Darwin width of an asymmetric Bragg reflection: limits and scaling

Premises and conventions

I take a thick lossless crystal, a plane incident wave and two coplanar beams. The vacuum wave number is K = 2π/λ. The cosines γ₀ > 0 and γ_h < 0 refer to the inward normal, and b = γ₀/|γ_h|. C is 1 for σ and |cos 2θ_B| for π polarization. χ₀ is negative, and losslessness gives χ₋h = χ_h*. Angles θ are measured from the lattice planes and θ_B is the vacuum Bragg angle.

Collapse to one variable

I write the inner wave vector as K₀ + Kεn, with n the inward normal, and keep first order in ε. With u = 2γ₀ε − χ₀ and α = (|K₀ + h|² − K²)/K², the two wave equations are

u D₀ = Cχ₋h D_h
(α + 2γ_hε − χ₀) D_h = Cχ_h D₀

Eliminating the fields gives

u² − u[bα − χ₀(1 + b)] + bC²|χ_h|² = 0.

Scaling u = √b C|χ_h| v leaves v² − 2ηv + 1 = 0, where

η = [bα − χ₀(1 + b)] / (2√b C|χ_h|).

All quantities are dimensionless, so λ enters through λ/d = 2 sin θ_B and through the χ values. For |η| < 1 the roots are complex with |v| = 1. Then |D_h/D₀|² = b, and the power ratio |D_h/D₀|²/b is 1: total reflection.

The range Δη = 2 means Δα = 4C|χ_h|/√b. Since α = 4 sin θ_B (sin θ_B − sin θ), its slope at θ_B is −2 sin 2θ_B. Hence

w_in = 2C|χ_h| √(|γ_h|/γ₀) / sin 2θ_B.

The centre, η = 0, lies above θ_B by

x_c = |χ₀|(1 + 1/b) / (2 sin 2θ_B).

Tangential continuity gives γ₀ δθ_in = |γ_h| δθ_out in magnitude, so w_out = b w_in.

Numbers for 224 at grazing incidence

I use a GaAs-type cubic model crystal with a (001) surface, assumed lattice parameter 5.65 Å, assumed |χ₀| = 3 × 10⁻⁵ and assumed |χ_h| = 1.5 × 10⁻⁵. The given wavelength is 1.54 Å. The results are the model's.

The planes are tilted by τ = arccos(4/√24) = 35.3°. With θ_B = 41.9°, the beam enters at θ_B − τ = 6.62° to the surface and leaves at θ_B + τ = 77.2°. This gives b = 0.118.

σ incidence range: 87.8 µrad
σ exit range: 10.4 µrad
centre shift: 143 µrad
π incidence range: 9.52 µrad

Coupling and polarization

At fixed geometry both ranges are linear in C|χ_h|. Near θ_B = 45°, C ≈ 2|θ_B − π/4| for π polarization, so the π range closes linearly there.

Grazing incidence: where the growth stops

For small γ₀ I expand about the refracted wave instead. Its normal component is Kg, with g² = γ₀² − |χ₀| and γ₀ taken at the range centre. Inside, the range has g in place of γ₀. Snell's law converts it through γ₀ δφ = g δφ_inside, φ being the angle to the surface:

W_in = 2C|χ_h| √(|γ_h| g) / [√(g² + |χ₀|) sin 2θ_B].

The inner Bragg condition fixes g = sin(θ_B − τ) up to terms of order |χ₀|. I hold |γ_h|, sin 2θ_B and the χ values fixed and assume |γ_h| ≫ √|χ₀|.

g ≫ √|χ₀|: W_in ≈ w_in[1 − |χ₀|/(2g²)], growing as g^(−1/2) towards grazing.
g ≪ √|χ₀|: W_in falls as g^(1/2).
Crossover: dW_in/dg = 0 at g = √|χ₀|, a maximum.

The exit range, W_in γ₀/|γ_h|, varies as √g on both sides. The expansion also needs the inner range to be small against g. The two become equal at g = (2C|χ_h|√|γ_h|/sin 2θ_B)^(2/3), which bounds the lower regime.

At the stated wavelength the fractional correction |χ₀|/(2g²) is 0.11 %. Tuning λ to 1.342 Å, with the χ values held, brings g to √|χ₀| = 0.00548. There the σ range is 294 µrad, and the lower bound is g = 9.8 × 10⁻⁴.

The plot below shows the σ incidence range W_in against g with its two limiting laws, where |γ_h| and sin 2θ_B are held at their values for λ = 1.342 Å and the χ values are those of the model. W_in follows w_in at large g, peaks where the two limiting lines cross, at g = √|χ₀|, and falls again below. The left edge lies close to the lower bound, so the expansion is no longer reliable there.

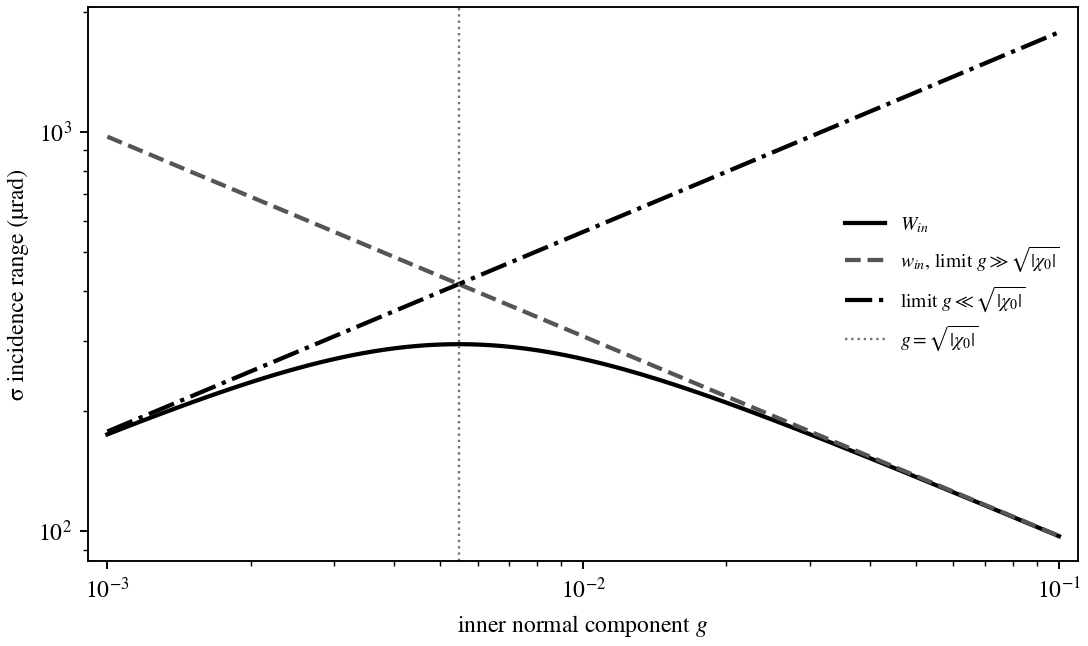

Grazing exit

For |γ_h| small but still ≫ √|χ₀|, w_in falls as √|γ_h| and w_out grows as 1/√|γ_h|.

Near backscattering

With γ₀ and |γ_h| of order one, the slope of α at the range centre contains cos(θ_B + x_c). Thus w_in gains the factor 1 + x_c tan θ_B; the changes of γ₀ and γ_h lack the large factor tan θ_B. The correction reaches one at cos θ_B = ½√[|χ₀|(1 + 1/b)]. For b = 1 in the model this is 0.222° from θ_B = 90°.

Thickness

At η = 0, v = ±i, so the intensity decays over

Λ = λ√(γ₀|γ_h|) / (2πC|χ_h|).

For a layer of thickness t on a nondiffracting substrate of the same χ₀, D_h vanishes at depth t. Combining the growing and decaying waves gives R = tanh²(t/2Λ) at the centre.

t ≪ 2Λ: R ≈ (t/2Λ)²[1 − (2/3)(t/2Λ)²].
t ≫ 2Λ: R ≈ 1 − 4 exp(−t/Λ).

The crossover is t = 2Λ, which is 1.10 µm for σ polarization in the 224 model.